## Dissolution time of an isolated metal precipitate

A metal silicide particle in silicon loses metal when the dissolved metal concentration around it lies below the solubility. The dissolved atoms diffuse away, and the particle shrinks until it vanishes. This section derives the radius as a function of time and the time to complete dissolution, with bounds on the two approximations involved. The particle is CoSi$_2$, and the diffusing species is dissolved cobalt.

### Premises and conventions

Let $R$ be the distance from the particle centre, $r(t)$ the particle radius with $r(0)=r_0$, and $c(R,t)$ the number of dissolved cobalt atoms per volume of silicon. The premises are as follows.

1. The particle is a sphere. It contains one cobalt atom per volume $\Omega$, so its cobalt concentration is $1/\Omega$.
2. The two silicon atoms released with each cobalt atom join the matrix and fill the same volume $\Omega$. The surrounding silicon therefore does not move.
3. Cobalt diffuses in the matrix with a constant diffusion coefficient $D$. There is no drift, and no source or sink of cobalt in the matrix near the particle.
4. The particle is isolated in an unbounded matrix. Initially $c=C$ everywhere outside it, and $c\to C$ as $R\to\infty$ at all later times, with $0\le C<C_{\rm eq}$.
5. Exchange across the interface is fast enough to hold local equilibrium, $c(r,t)=C_{\rm eq}$. Here $C_{\rm eq}$ is the solubility at a flat interface with CoSi$_2$. The effect of curvature is treated separately below.
6. The matrix is dilute, $\Omega C_{\rm eq}\ll 1$.

The undersaturation is written
$$\Delta = C_{\rm eq}-C>0 .$$

### The moving-boundary problem

In the matrix, $R>r(t)$, Fick's second law for spherical symmetry reads
$$\frac{\partial c}{\partial t}=\frac{D}{R^2}\frac{\partial}{\partial R}\left(R^2\frac{\partial c}{\partial R}\right). \tag{1}$$

The motion of the interface follows from counting atoms. During $dt$ the radius changes by $dr<0$, and a shell of volume $4\pi r^2|dr|$ turns from silicide into silicon. Its cobalt concentration falls from $1/\Omega$ to $C_{\rm eq}$. The difference leaves by diffusion, with outward flux density $-D\,\partial c/\partial R$:
$$4\pi r^2\left(\frac1\Omega-C_{\rm eq}\right)(-dr)=4\pi r^2\left(-D\left.\frac{\partial c}{\partial R}\right|_{r}\right)dt .$$
Hence
$$\left(\frac1\Omega-C_{\rm eq}\right)\frac{dr}{dt}=D\left.\frac{\partial c}{\partial R}\right|_{r}. \tag{2}$$

### Quasi-steady solution

In the quasi-steady approximation the profile at each instant is the steady one that belongs to the current radius. Setting the left side of (1) to zero gives $R^2\,\partial c/\partial R=\text{const}$, so $c=A+B/R$. The condition at infinity gives $A=C$, and the condition at the interface gives $B=r\Delta$. Thus
$$c(R,t)=C+\Delta\,\frac{r(t)}{R},\qquad \left.\frac{\partial c}{\partial R}\right|_{r}=-\frac{\Delta}{r}. \tag{3}$$

The number of cobalt atoms leaving per unit time is
$$4\pi r^2D\,\frac{\Delta}{r}=4\pi D r\Delta .$$
It is proportional to the radius and not to the surface area, because the concentration gradient steepens as $1/r$.

Inserting (3) into (2) gives
$$(1-\Omega C_{\rm eq})\,r\frac{dr}{dt}=-D\Omega\Delta .$$
By premise 6 the bracket is replaced by 1. Since $r\,dr/dt=\tfrac12\,d(r^2)/dt$, the square of the radius falls at a constant rate:
$$\frac{d(r^2)}{dt}=-2D\Omega\Delta .$$
Integration from $r(0)=r_0$ yields
$$\boxed{\,r^2(t)=r_0^2-2D\Omega\,(C_{\rm eq}-C)\,t\,} \tag{4}$$
and setting $r=0$ yields the dissolution time
$$\boxed{\,t_{\rm d}=\frac{r_0^2}{2D\Omega\,(C_{\rm eq}-C)}\,} \tag{5}$$

The number of cobalt atoms in the particle is $N=4\pi r^3/(3\Omega)$. With $N_0=N(0)$, equation (4) gives
$$\frac{N(t)}{N_0}=\left(1-\frac{t}{t_{\rm d}}\right)^{3/2}. \tag{6}$$
Half of the metal has left when $t/t_{\rm d}=1-2^{-2/3}$, which is 0.370. The second half takes longer than the first because the loss rate falls with the radius.

### Why the quasi-steady limit is justified

The approximation can be checked against the full problem (1)–(2), with the initial transient and the moving interface retained. Define
$$w(R,t)=R\,[c(R,t)-C],\qquad M(t)=\int_{r(t)}^{\infty}w\,dR .$$
Because the right side of (1) equals $(D/R)\,\partial^2(Rc)/\partial R^2$, the function $w$ obeys the one-dimensional equation $\partial w/\partial t=D\,\partial^2w/\partial R^2$. At the interface $w=r\Delta$, and $w$ and its derivative vanish at infinity. Differentiating $M$, including its moving lower limit, gives
$$\frac{dM}{dt}=-r\Delta\frac{dr}{dt}-D\left.\frac{\partial w}{\partial R}\right|_r .$$
The product rule gives $\partial w/\partial R|_r=\Delta+r\,\partial c/\partial R|_r$, and (2) replaces $D\,\partial c/\partial R|_r$. Therefore
$$\frac{dM}{dt}=-D\Delta-r\frac{dr}{dt}\left(\Delta+\frac1\Omega-C_{\rm eq}\right)
=-D\Delta-\left(\frac1\Omega-C\right)r\frac{dr}{dt}.$$
Initially $c=C$ in the matrix, so $M(0)=0$. Integrating over time, multiplying by $2\Omega$ and rearranging gives
$$r_0^2-r^2-2D\Omega\Delta\,t=\Omega C\,(r_0^2-r^2)+2\Omega M(t). \tag{7}$$
The left side is the amount by which the true $r^2$ lies below the quasi-steady value (4). It remains to bound the right side.

**Lower bound.** By the maximum principle for the diffusion equation, $c$ stays between its initial value $C$ and its interface value $C_{\rm eq}$. Hence $M\ge0$, and the right side of (7) is not negative. The true particle is never larger than (4) predicts, and its lifetime $t_{\rm v}$ satisfies $t_{\rm v}\le t_{\rm d}$. Also, $c\le C_{\rm eq}$ makes $\partial c/\partial R|_r\le0$, so by (2) the radius never increases.

**Upper bound.** Split the integral $M$ at $R=r_0$. In the inner part, $c-C\le\Delta$ gives
$$\int_r^{r_0}w\,dR\le\Delta\int_r^{r_0}R\,dR=\frac{\Delta}{2}(r_0^2-r^2).$$
In the outer part, $w$ starts at zero and does not exceed $r_0\Delta$ at $R=r_0$. It therefore lies below the solution for a half-line whose end is held at $r_0\Delta$:
$$w\le r_0\Delta\,\operatorname{erfc}\!\left(\frac{R-r_0}{\sqrt{4Dt}}\right),\qquad
\int_{r_0}^\infty w\,dR\le 2r_0\Delta\sqrt{\frac{Dt}{\pi}},$$
where $\int_0^\infty\operatorname{erfc}(z)\,dz=1/\sqrt\pi$ was used. Insert both parts into (7). The terms in $r_0^2-r^2$ combine to $\Omega(C+\Delta)(r_0^2-r^2)\le\Omega C_{\rm eq}r_0^2$. In the remaining term, $t\le t_{\rm v}\le t_{\rm d}$ and (5) give $\sqrt{Dt}\le r_0/\sqrt{2\Omega\Delta}$. The result is
$$0\le\frac{r_0^2-r^2-2D\Omega\Delta\,t}{r_0^2}\le
\Omega C_{\rm eq}+2\sqrt{\frac{2\Omega\Delta}{\pi}} . \tag{8}$$
At $t=t_{\rm v}$ the radius is zero, and the middle expression becomes $1-t_{\rm v}/t_{\rm d}$. Since $\Delta\le C_{\rm eq}$, the right side tends to zero with $\Omega C_{\rm eq}$. Diluteness thus justifies both steps at once: the use of the steady profile and the replacement of $1-\Omega C_{\rm eq}$ by 1.

### Why capillarity can be neglected for a large particle

Let the interface have an isotropic energy $\gamma$ per area, independent of $r$, and let the particle and matrix be free of elastic stress. The silicon keeps the chemical potential it has at a flat interface. Removing one cobalt atom with its silicon reduces the particle volume by $\Omega$. Since $dA=(2/r)\,dV$ for a sphere, the interface energy falls by $2\gamma\Omega/r$. Equilibrium then requires the chemical potential of dissolved cobalt to be higher by this amount than at a flat interface. For a dilute ideal solution at temperature $T$ the chemical potential varies as $k_{\rm B}T\ln c$, so
$$c(r)=C_{\rm eq}\,e^{\ell/r},\qquad \ell=\frac{2\gamma\Omega}{k_{\rm B}T}. \tag{9}$$

To estimate the effect on the lifetime, take the quasi-steady law down to $r=0$ with this interface concentration:
$$r\frac{dr}{dt}=-D\Omega\left(C_{\rm eq}e^{\ell/r}-C\right).$$
Separate the variables and set $x=r/r_0$, $\lambda=\ell/r_0$ and $\sigma=C/C_{\rm eq}$. The lifetime $t_{\rm c}$ with capillarity obeys
$$\frac{t_{\rm c}}{t_{\rm d}}=\int_0^1\frac{2x\,(1-\sigma)}{e^{\lambda/x}-\sigma}\,dx . \tag{10}$$
Because $1=\int_0^1 2x\,dx$, subtraction gives
$$1-\frac{t_{\rm c}}{t_{\rm d}}=\int_0^1 2x\,\frac{e^{y}-1}{e^{y}-\sigma}\,dx,\qquad y=\frac{\lambda}{x}.$$
The fraction is at most $y/(1-\sigma)$. To see this, consider
$$h(y)=y(e^y-\sigma)-(1-\sigma)(e^y-1).$$
It has $h(0)=0$ and $h'(y)=\sigma(e^y-1)+y\,e^y\ge0$, so $h\ge0$ for $y\ge0$, which is the stated inequality. The integrand is then at most $2\lambda/(1-\sigma)$, and
$$0\le 1-\frac{t_{\rm c}}{t_{\rm d}}\le\frac{2\lambda}{1-\sigma}=\frac{2\ell}{r_0}\,\frac{C_{\rm eq}}{C_{\rm eq}-C}. \tag{11}$$
Capillarity shortens the lifetime. Its relative effect vanishes as $\ell/r_0\to0$ at fixed $C/C_{\rm eq}<1$, even though the particle passes through arbitrarily small radii at the end.

### Illustration: a CoSi$_2$ particle in a short anneal

A particle of initial radius 50 nm is annealed for 30 s at 1000 °C, that is, at 1273 K. The following material parameters and far concentration are assumed, so the results belong to this model.

| Quantity | Assumed value |
|---|---|
| Diffusion coefficient $D$ | 10⁻⁵ cm$^2$/s |
| Solubility $C_{\rm eq}$ | 10¹⁵ cm$^{-3}$ |
| Far concentration $C$ | 2 × 10¹⁴ cm$^{-3}$ |
| Particle volume per cobalt atom $\Omega$ | 0.04 nm$^3$ |
| Interface energy $\gamma$ | 0.2 J/m$^2$ |

The undersaturation is $\Delta=$ 8.00 × 10¹⁴ cm$^{-3}$, and the rate at which $r^2$ falls is $2D\Omega\Delta=$ 64 nm$^2$/s. Equation (5) gives
$$t_{\rm d}=\frac{r_0^2}{2D\Omega\Delta},$$
which is 39.1 s. The particle therefore survives the anneal. By (4) its final radius is 24.1 nm, and by (6) it retains 11.2 % of its cobalt. Setting $r=0$ at the end of the anneal in (4) gives the largest initial radius that dissolves completely, $\sqrt{2D\Omega\Delta\,t}$ with $t=$ 30 s. It is 43.8 nm.

Diluteness, the quasi-steady approximation and the neglect of capillarity can be checked with the same parameters. The dilution parameter $\Omega C_{\rm eq}$ is 4.00 × 10⁻⁸, and the bound (8) on the relative error of the quasi-steady lifetime is 2.85 × 10⁻⁴. The capillary length $\ell$ is 0.910 nm. Equation (11) limits the capillary shortening to 4.55 % of $t_{\rm d}$, and numerical integration of (10) gives a lifetime of 37.4 s. This also exceeds the anneal time, so the particle survives with capillarity included.

The dissolution time is plotted against the initial radius $r_0$, without capillarity from (5) and with capillarity from (10), at 1000 °C and with the assumed parameters of the table. Each curve crosses the anneal time of 30 s at the largest initial radius that dissolves completely. Capillarity lowers the curve and moves this radius slightly above the 43.8 nm found from (4).

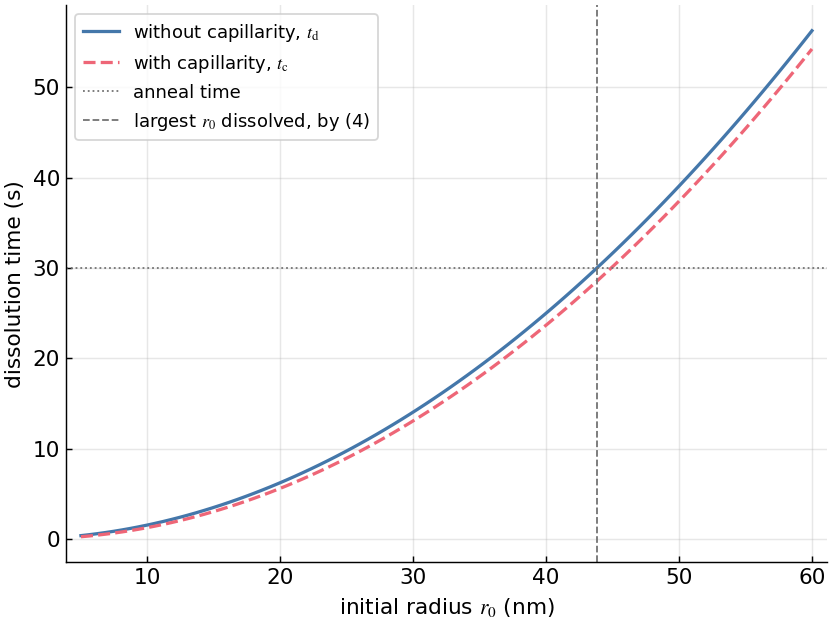

